Dear colleague,

You can make a time step symplectic by deriving it from one scalar function. Let $y_0=(q,p)$ go to $y_1=(Q,P)$ with Jacobian $M$. Symplectic means $\sum dQ\wedge dP=\sum dq\wedge dp$, equivalently $MJM^T=J$, where $J=\left(\begin{smallmatrix}0&I\\-I&0\end{smallmatrix}\right)$ and $I$ is the identity. For smooth $S(q,P)$ with $\det(I+\partial^2S/\partial q\,\partial P)\neq0$, the equations
\begin{equation}\label{gen}
p=P+\frac{\partial S}{\partial q},\qquad Q=q+\frac{\partial S}{\partial P}
\end{equation}
define a map locally. They state that $p\cdot dq+Q\cdot dP=d(q\cdot P+S)$, whose exterior derivative is the symplectic condition. For a Hamiltonian $H$, separable or not, and a step $h>0$, the choice $S=hH(q,P)$ gives symplectic Euler.

The midpoint form, with $\bar y=(y_0+y_1)/2$, reads
\begin{equation}\label{mid}
y_1=y_0+J\nabla S(\bar y),\qquad M=(I-B)^{-1}(I+B),
\end{equation}
where $2B$ is $J$ times the Hessian of $S$ at $\bar y$, and $\det(I-B)\neq0$. The Hessian's symmetry gives $BJ+JB^T=0$, hence $(I+B)J(I+B)^T=(I-B)J(I-B)^T$: this Cayley transform is symplectic. Choosing $S=hH$ gives the implicit midpoint rule.

Now model your N$_2$ as a classical planar rotor with reduced mass $\mu$ and a harmonic bond of stiffness $k$ and rest length $r_e$:
\begin{equation}
H=\frac{p_r^2}{2\mu}+U,\qquad U=\frac{p_\theta^2}{2\mu r^2}+\frac k2(r-r_e)^2 .
\end{equation}
The kinetic energy depends on $r$, so $H$ is non-separable. Since $\theta$ is absent, both schemes conserve $p_\theta=L$, taken nonzero. With primes for $r$-derivatives, Eq.~\eqref{gen} solves in closed form:
\begin{equation}
P_r=p_r-hU'(r),\qquad R=r+\frac{hP_r}{\mu},\qquad \Theta=\theta+\frac{hL}{\mu r^2}.
\end{equation}
Differentiating, with $g=2L/(\mu r^3)$,
\begin{equation}
\begin{aligned}
dR\wedge dP_r&=dr\wedge dp_r+hg\,dr\wedge dp_\theta,\\
d\Theta\wedge dP_\theta&=d\theta\wedge dp_\theta-hg\,dr\wedge dp_\theta .
\end{aligned}
\end{equation}
The rotation--vibration terms cancel in the sum, as the general statement requires.

The midpoint rule reduces to one equation for $\bar r=(r+R)/2$:
\begin{equation}
\bar r+\frac{h^2}{4\mu}U'(\bar r)=r+\frac{hp_r}{2\mu}.
\end{equation}
Because $U''=k+3L^2/(\mu r^4)>0$, the left side rises monotonically from $-\infty$ to $\infty$ on $\bar r>0$, so every $h$ has one positive root.

At fixed $L$, both radial maps leave the circular orbit $U'(r_c)=0$, $p_r=0$ unchanged. Linearise about it in $u=(r-r_c,\;p_r/\mu\omega)$, with $\omega^2=U''(r_c)/\mu$. The true motion $\dot u=\omega Ju$ turns $u$ by $h\omega$ per step. With $a=h\omega/2$, so that $B=aJ$ in Eq.~\eqref{mid}, the schemes give
\begin{equation}
M_{\rm mid}=\frac1{1+a^2}\begin{pmatrix}1-a^2&2a\\-2a&1-a^2\end{pmatrix},\qquad
M_{\rm E}=\begin{pmatrix}1-4a^2&2a\\-2a&1\end{pmatrix}.
\end{equation}
Both have unit determinant. The first is a rotation and conserves the linearised vibrational energy $\mu\omega^2|u|^2/2$ for every $h$. The phases per step follow from $2\cos\varphi=\operatorname{tr}M$:
\begin{equation}
\varphi_{\rm mid}=2\arctan\frac{h\omega}{2},\qquad
\varphi_{\rm E}=2\arcsin\frac{h\omega}{2}\quad(h\omega<2).
\end{equation}

For numbers, take atomic masses of 14 amu, $L$ = 30$\,\hbar$, and the assumed model parameters $k$ = 2300 N/m and $r_e$ = 1.1 \AA. Then $r_c$ = 1.103 \AA, and the model's vibrational wavenumber $\omega/2\pi c$, with $c$ the speed of light, is 2370 cm$^{-1}$. Simulated small vibrations appear instead at $\varphi/2\pi ch$:

\begin{center}
\begin{tabular}{ccc}
$h$ (fs) & Euler (cm$^{-1}$) & midpoint (cm$^{-1}$)\\
\hline
1 & 2391 & 2332\\
2 & 2457 & 2229\\
4 & 2931 & 1935
\end{tabular}
\end{center}

Beyond $h=2/\omega$ = 4.48 fs, $\operatorname{tr}M_{\rm E}<-2$ and the linearised Euler map grows exponentially. Symplecticity therefore guarantees neither stability nor the correct frequency. Euler raises the line and the midpoint rule lowers it; before comparing a small-amplitude midpoint run with your spectrum, recover the model's frequency as $\omega=(2/h)\tan(\varphi_{\rm mid}/2)$.

The phases per step $\varphi_{\rm E}$ and $\varphi_{\rm mid}$ fix where the simulated line appears, and the plot shows $\varphi/2\pi ch$ for the same rotor with $L$ = 30$\,\hbar$, for steps up to Euler's stability limit of 4.48 fs. Both curves start from the model's 2370 cm$^{-1}$ and leave it quadratically in $h$, in opposite directions. At the limit, Euler has climbed steeply to $\pi/2$ times the model's value, while the midpoint rule has fallen to $\pi/4$ times it.

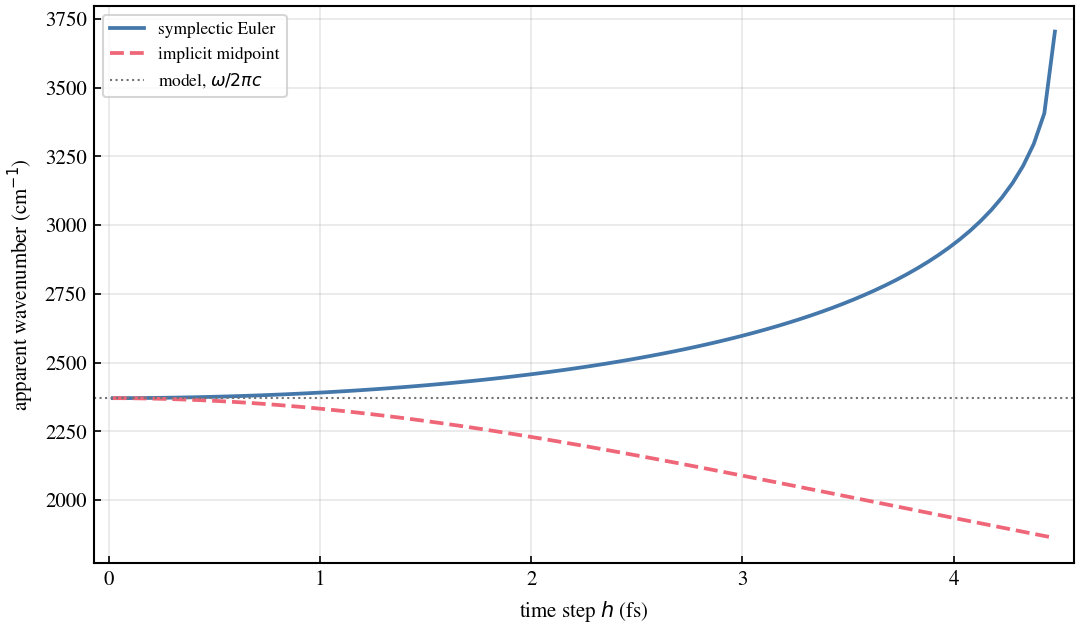

